Optical band shapes of localised centres: the Pekarian line shape at zero temperature

Student: At zero temperature no phonons are present before emission, and oscillator states with different phonon numbers are orthogonal. So a localised centre should emit a single line. I see no room for replicas.

Lecturer: That orthogonality holds among the states of one oscillator. Here there are two, because the ions have one equilibrium position before the electronic transition and another after it. Let me state the premises, first for one vibrational mode.

(a) The initial and final states are each a product of an electronic state and a vibrational state.
(b) The mode is harmonic, with the same angular frequency ω in both electronic states. Only its equilibrium position differs.
(c) The electronic transition moment M is nonzero and does not depend on the ion positions. This is the Condon approximation.
(d) The temperature is zero, and the lattice has relaxed before emission, so the initial vibrational state is the ground state of the initial oscillator.
(e) Each line is sharp.

Let q be the displacement from the final equilibrium position, in units of √(ħ/mω), where m is the mass of the mode. The two vibrational Hamiltonians are

H_final = (ħω/2)(−∂²/∂q² + q²)
H_initial = E₀ + (ħω/2)(−∂²/∂q² + (q − Δ)²)

Δ is the dimensionless shift between the minima, and E₀ is their energy difference.

Student: Then where do the lines lie? You have not included the zero-point energy.

Lecturer: It is ħω/2 in both states, so it cancels. The initial energy is E₀ + ħω/2, and the final energy with p phonons is (p + 1/2)ħω. The photon carries the difference:

E_p = E₀ − pħω, p = 0, 1, 2, …

The replicas lie below the zero-phonon line, because each phonon left behind takes its energy from the photon.

Student: Those are positions. Why should an overlap give the intensities?

Lecturer: By (a) and (c), the transition matrix element factorises into M⟨p|χ⟩, where |χ⟩ is the initial vibrational state and |p⟩ is a final one. With a constant refractive index, the rate of spontaneous photon emission into line p is proportional to E_p³ |M|² |⟨p|χ⟩|². I divide out the factor E_p³ and the common constants and define

I_p = |⟨p|χ⟩|²

That is the convention for "intensity" from here on.

Student: So you need an integral over a Hermite polynomial for every p. Are you going to do infinitely many?

Lecturer: One integral and a recursion suffice. The initial state is a displaced Gaussian:

χ(q) = π^(−1/4) exp(−(q − Δ)²/2)

Apply the lowering operator of the final oscillator, a = (q + ∂/∂q)/√2. The derivative gives ∂χ/∂q = −(q − Δ)χ, so

aχ = (1/√2)[q − (q − Δ)]χ = (Δ/√2)χ

The displaced ground state is therefore an eigenstate of a, with eigenvalue Δ/√2.

Student: An eigenstate of a lowering operator is not an energy eigenstate. How does that help?

Lecturer: Project the equation on ⟨p − 1|. Since a†|p − 1⟩ = √p |p⟩, we have ⟨p − 1|a = √p ⟨p|. The left side becomes √p ⟨p|χ⟩, and therefore

⟨p|χ⟩ = (Δ/√(2p)) ⟨p − 1|χ⟩

Repeating this down to p = 0 gives

⟨p|χ⟩ = (Δ/√2)^p / √(p!) × ⟨0|χ⟩

The remaining overlap is between two Gaussians. Completing the square gives q²/2 + (q − Δ)²/2 = (q − Δ/2)² + Δ²/4, so

⟨0|χ⟩ = π^(−1/2) ∫ exp(−q²/2 − (q − Δ)²/2) dq = exp(−Δ²/4)

where the integral runs over all q. Now square the amplitude and define the Huang–Rhys factor S = Δ²/2:

I_p = exp(−S) S^p / p!

This is the Pekarian line shape, a Poisson distribution in the number of phonons left behind.

Student: You gave S a name. Does it have a meaning apart from being half a square?

Lecturer: Take the lattice at the initial equilibrium position, q = Δ, and switch to the final electronic state. The potential energy above the new minimum is (ħω/2)Δ² = Sħω. So S is the relaxation energy in units of the phonon energy.

Student: My main objection is that a crystal has a huge number of modes, and you used one. With many modes, each displaced a little, I would expect a different distribution.

Lecturer: Add a premise: (f) all coupled modes are independent and have the same frequency ω. Then every final state with p phonons in total contributes to the same line. For two modes with factors S₁ and S₂, let k phonons go into the first and p − k into the second. Independent modes have product overlaps, so

I_p = exp(−S₁ − S₂) Σ_k S₁^k S₂^(p−k) / [k!(p − k)!], k = 0 to p

By the binomial theorem the sum equals (S₁ + S₂)^p / p!. The result is again Poissonian, with S = S₁ + S₂. Adding the other modes one at a time gives the same law with S = Σ_j S_j, provided this sum is finite. The relaxation energies add in the same way, so their total is still Sħω.

Student: Fine. Then the strongest line is at p = S, since S is the mean phonon number.

Lecturer: You have assumed two things there. Take the maximum first. Dividing neighbouring intensities gives

I_p / I_(p−1) = S/p

The intensity rises from p − 1 to p when p < S, and it falls when p > S. For noninteger S the strongest line is therefore p = floor(S), the largest integer below S.

Student: And if S is an integer?

Lecturer: If S is a positive integer, the ratio at p = S equals 1. Lines S − 1 and S are then equally strong, and both are maxima. If S < 1, the zero-phonon line is the strongest.

The highest curve changes at S = 1, 2, 3 and 4, where the intensities of two neighbouring lines cross. Plotted is I_p at zero temperature against S, for the zero-phonon line and the first four replicas. Each replica is itself most intense at the S where it overtakes the line before it.

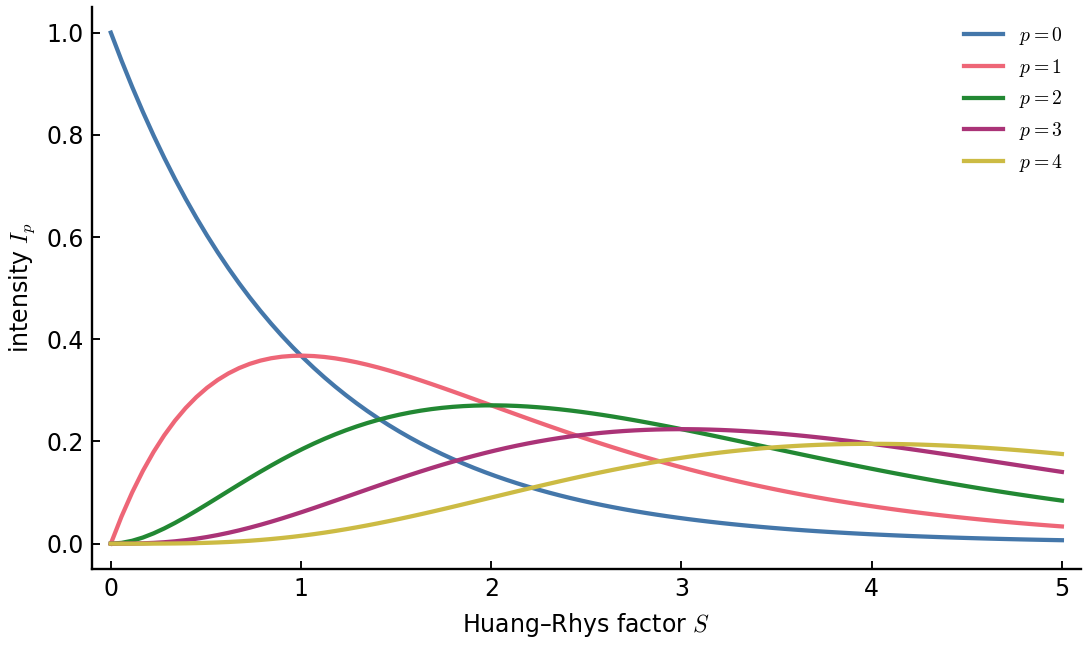

Student: So the peak need not coincide with the mean. But is the mean really S?

Lecturer: Let us compute it together with the next two moments. Define

K(t) = ln Σ_p I_p exp(pt)

The sum is exp(−S) Σ_p [S exp(t)]^p / p! = exp(−S) exp(S exp(t)), so

K(t) = S(exp(t) − 1)

At t = 0, the first three derivatives of K are the mean, the variance and the third central moment of p. Each derivative of K is S exp(t), which equals S at t = 0. Hence

mean of p = S
variance of p = S
third central moment of p = S

The skewness is the third central moment divided by the 3/2 power of the variance:

skewness of p = S / S^(3/2) = S^(−1/2)

Student: Positive skewness means a tail to the right. But you put the replicas to the left of the zero-phonon line.

Lecturer: The sign depends on the axis. Along p the skewness is +S^(−1/2). Photon energy decreases with p, so along E the skewness is −S^(−1/2), and the longer tail points to low energy. With the weights I_p, the mean photon energy is E₀ − Sħω, and the standard deviation is √S ħω.

Student: If the skewness goes to zero at large S, you will say the band becomes Gaussian. Zero skewness does not prove that. Many symmetric curves are not Gaussian.

Lecturer: Agreed, so we need the whole distribution. Centre and scale the phonon number:

u = (p − S)/√S

For a fixed real number τ, the definition of K gives

ln⟨exp(τu)⟩ = K(τ/√S) − τ√S = S[exp(τ/√S) − 1] − τ√S

The angle brackets denote an average with weights I_p. Expanding the exponential, the term linear in τ cancels:

ln⟨exp(τu)⟩ = τ²/2 + τ³/(6√S) + τ⁴/(24S) + …

As S → ∞ at fixed τ, this tends to τ²/2, the logarithm of the moment generating function of a Gaussian with mean 0 and variance 1. By Curtiss's theorem, convergence of the moment generating functions on an interval around τ = 0 implies convergence of the distributions.

Student: But the lines are still discrete. How can a comb converge to a smooth curve?

Lecturer: What converges is the summed intensity between two fixed values of u. Neighbouring lines are 1/√S apart in u, and this spacing tends to zero. The first correction in the expansion is the cubic term, whose coefficient is the skewness divided by 6.

Student: Then give me a case with numbers. Take the LO replicas of green edge emission in CdS, and do not just pick an S that looks nice.

Lecturer: We can calculate S from a model of the centre. An electron at the bottom of the conduction band recombines with a hole bound to an acceptor. The electron is spread so widely that I set its charge density to zero. The charge that disappears is then the hole cloud, with total charge +e and number density

n(r) = exp(−2r/b) / (πb³)

I assume a radius b = 1 nm. I also assume an LO phonon energy ħω = 40 meV and a zero-phonon energy E₀ = 2.4 eV. The medium is linear and isotropic, and its ionic response comes from one LO branch without dispersion.

Student: Why is it enough to know the charge that disappears? The acceptor ion also displaces the lattice.

Lecturer: It does so before and after emission. In a linear medium its contribution to the displacement cancels between the two equilibrium positions. The shift, and with it Sħω, comes from the hole cloud alone.

Let U be the electrostatic energy needed to assemble the cloud in vacuum. In a medium with dielectric constant ε the work is U/ε. If the ions are held fixed, ε is the high-frequency constant ε∞. If they can follow, it is the static constant ε_s. The difference is the energy released when the ions relax:

Sħω = U(1/ε∞ − 1/ε_s)

Student: And U?

Lecturer: Put x = r/b. Poisson's equation for the cloud gives the potential e v(x)/(4πε₀b), with ε₀ the vacuum permittivity and

v(x) = [1 − (1 + x)exp(−2x)]/x

It is finite at x = 0 and tends to 1/x far away. Averaging v over the cloud gives

∫ 4x² exp(−2x) v(x) dx = 1 − 3/8 = 5/8, x from 0 to ∞

Half of this counts each pair of charge elements once, so

U = (5/16) e²/(4πε₀b) = 450 meV

The compiled values for CdS are ε_s = 8.42 and ε∞ = 5.3 (Rakita 2019, 300 K, direction not given). I use them as scalar constants of the zero-temperature model. Then

1/ε∞ − 1/ε_s = 0.0699
Sħω = 31.5 meV
S = 0.787

Student: So S is below 1, and the zero-phonon line should win.

Lecturer: It does. The Poisson formula gives

p = 0: E = 2.40 eV, I₀ = 0.455
p = 1: E = 2.36 eV, I₁ = 0.358
p = 2: E = 2.32 eV, I₂ = 0.141
p = 3: E = 2.28 eV, I₃ = 0.0369

All lines with p > 3 together hold the remaining 0.0086 of the intensity. The mean lies 31.5 meV below the zero-phonon line, and the standard deviation is 35.5 meV.

Student: Could I replace this band by a Gaussian?

Lecturer: A Gaussian has zero skewness. Here its magnitude is S^(−1/2) = 1.13, which exceeds 1, with the tail towards low photon energy.

Student: One last objection. A photon counter does not divide by E_p³.

Lecturer: Then restore the factor. For a counter with equal sensitivity at both lines, the count ratio of the first replica to the zero-phonon line is

S(E₁/E₀)³ = 0.748

compared with I₁/I₀ = S = 0.787. These values belong to the model with the assumed radius and energies.